# Why a hydrogen bond bends: three charges and a proton

## The model

Consider a hydrogen bond HF···HCl, with HF as the acceptor. Represent the donor by its proton, a point charge $q>0$. Represent the acceptor by fixed point charges $Q_i$ on the $z$ axis, with F at the origin and $+z$ pointing toward its own H. Hard-sphere contact holds the proton at a distance $R$ from the origin, and the Coulomb energy decides where on this sphere it sits.

Let $t$ be the H–F···H angle, between $+z$ and the direction to the proton, and write $u=\cos t$. The linear complex has $t=\pi$, or $u=-1$. The formulas use $4\pi\varepsilon_0=1$.

The acceptor is neutral. Its dipole and quadrupole moments, both taken about the centre of the sphere and assumed positive, are

$$\mu=\sum_i Q_i z_i,\qquad \Theta=\sum_i Q_i z_i^2 .$$

> **Predict.** Put a negative charge at the origin and an equal positive charge at $z=a$, with $0<a<R$. Can the complex bend?

It cannot. The central charge is equally far from every point of the sphere, and the positive charge drives the proton to the far pole. With one site at the centre, a bend needs at least three sites.

Place $Q_+$ at $z=a$, $Q_-$ at $z=-a$ and $-(Q_++Q_-)$ at the origin. These sites carry the moments and need not be nuclei. Solving for the charges gives

$$Q_\pm=\frac12\left(\frac{\Theta}{a^2}\pm\frac{\mu}{a}\right).$$

We require $\mu a<\Theta$, so that $Q_+>Q_->0$.

## Solving the model

The proton's energy is

$$U(u)=q\left[\frac{Q_+}{r_+}+\frac{Q_-}{r_-}-\frac{Q_++Q_-}{R}\right],\qquad r_\pm^2=R^2+a^2\mp2aRu .$$

> **Predict.** Both outer charges repel the proton. How many minima does $U(u)$ have, and on which side of the equator $u=0$?

Differentiate twice:

$$U'=qaR\left(\frac{Q_+}{r_+^3}-\frac{Q_-}{r_-^3}\right),\qquad U''=3qa^2R^2\left(\frac{Q_+}{r_+^5}+\frac{Q_-}{r_-^5}\right)>0 .$$

The energy is strictly convex in $u$, so it has one minimum. At the equator $r_+=r_-$ and the slope is positive, which puts the minimum at $u<0$.

Define $\eta$ by $\tanh\eta=\mu a/\Theta$, so that $Q_+/Q_-=e^{2\eta}$. The slope vanishes where $r_+^2/r_-^2=e^{4\eta/3}$. This equation is linear in $u$, with the solution

$$u_*=-\frac{R^2+a^2}{2aR}\,\tanh\frac{2\eta}{3}.$$

> **Predict.** A cosine cannot fall below $-1$. What happens when this formula does?

The slope is then positive over the whole allowed interval, and the minimum lies at its end, $u=-1$. Bending requires $U'(-1)<0$. At that pole $r_\pm=R\pm a$, so the condition reads $e^{2\eta}<[(R+a)/(R-a)]^3$, or

$$R<R_c=a\coth\frac{\eta}{3}.$$

## The point-multipole limit

> **Predict.** Shrink $a$ to zero while holding $\mu$ and $\Theta$ fixed. Which multipole moments survive?

For $a<R$ the Legendre expansion of the Coulomb potential gives

$$U=q\sum_{l\ge1}\frac{M_l\,P_l(u)}{R^{l+1}},\qquad M_l=\sum_i Q_i z_i^l .$$

Here $M_l=\mu a^{l-1}$ for odd $l$ and $M_l=\Theta a^{l-2}$ for even $l$. Every moment beyond the quadrupole vanishes with $a$, leaving

$$U_0=q\left[\frac{\mu u}{R^2}+\frac{\Theta P_2(u)}{R^3}\right],\qquad P_2(u)=\frac{3u^2-1}{2}.$$

This is the point-multipole limit.

> **Predict.** The dipole term is least at the pole $u=-1$, the quadrupole term at the equator. Which gains as $R$ grows?

The dipole gains, because its term decays more slowly. Completing the square locates the compromise:

$$U_0=\frac{3q\Theta}{2R^3}(u-u_0)^2-q\left(\frac{\mu^2}{6\Theta R}+\frac{\Theta}{2R^3}\right),\qquad u_0=-\frac{\mu R}{3\Theta}.$$

This proves the general statement for a rigid linear acceptor described by a point dipole and quadrupole, with $q$, $\mu$ and $\Theta$ positive:

$$\boxed{\cos t=-\frac{\mu R}{3\Theta}\quad\text{if }\mu R<3\Theta;\qquad t=\pi\quad\text{otherwise.}}$$

On the bent branch, the linear arrangement lies above the minimum by

$$\Delta=\frac{q\,(3\Theta-\mu R)^2}{6\Theta R^3}.$$

The three-charge solution reproduces both parts of the statement. As $a\to0$, $R_c\to3\Theta/\mu$, and

$$u_*=u_0\left[1+\frac{a^2}{R^2}+\frac{5\mu^2a^2}{27\,\Theta^2}+O(a^4)\right].$$

## Numbers

Assume $\mu=$ 2 D, $\Theta=$ 2.5 D Å, $R=$ 2 Å, $q=$ 0.2 $e$ and the three spacings $a$ tabulated below. The results belong to this model of HF···HCl, not to the real complex. Energies include the factor $1/(4\pi\varepsilon_0)$, and for finite spacing $\Delta=U(-1)-U(u_*)$.

> **Predict.** Here $\mu R/(3\Theta)=$ 0.533, so the point limit is bent. From the expansion of $u_*$, does a finite spacing increase or reduce the bend?

Both corrections make $u_*$ more negative, moving the complex toward linearity:

| $a$ (Å) | $t$ (degrees) | $R_c$ (Å) | $\Delta$ (meV) |
|---|---|---|---|
| 1 | 141.3 | 2.85 | 16.8 |
| 0.5 | 125.8 | 3.56 | 50.3 |
| 0.25 | 123.1 | 3.71 | 58.5 |
| point limit | 122.2 | 3.75 | 61.2 |

> **Predict.** Increase the assumed contact distance to 3 Å. Do the first and last rows still agree that the complex is bent?

They do not. This distance exceeds $R_c$ of the first row, whose complex becomes linear, while the point limit stays bent at 143.1°. The two acceptors share $\mu$ and $\Theta$, so the difference comes from the moments with $l\ge3$, which the boxed criterion takes to be zero.

Each curve of the angle $t$ against the contact distance $R$ climbs steeply to linearity at its own $R_c$, which is 2.85 Å for $a=$ 1 Å and 3.75 Å in the point limit. All four curves have $\mu=$ 2 D and $\Theta=$ 2.5 D Å, and the smaller the spacing, the closer the curve lies to the point limit. At the marked distance of 3 Å, only the complex with the widest spacing has become linear.

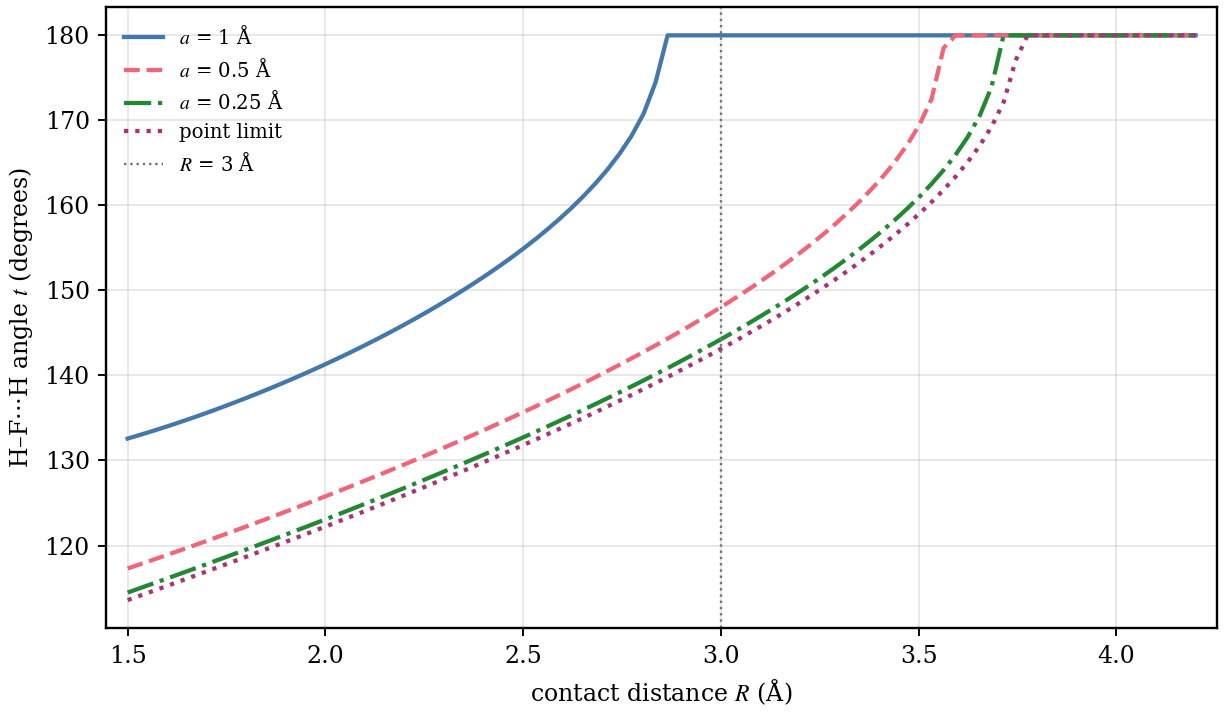

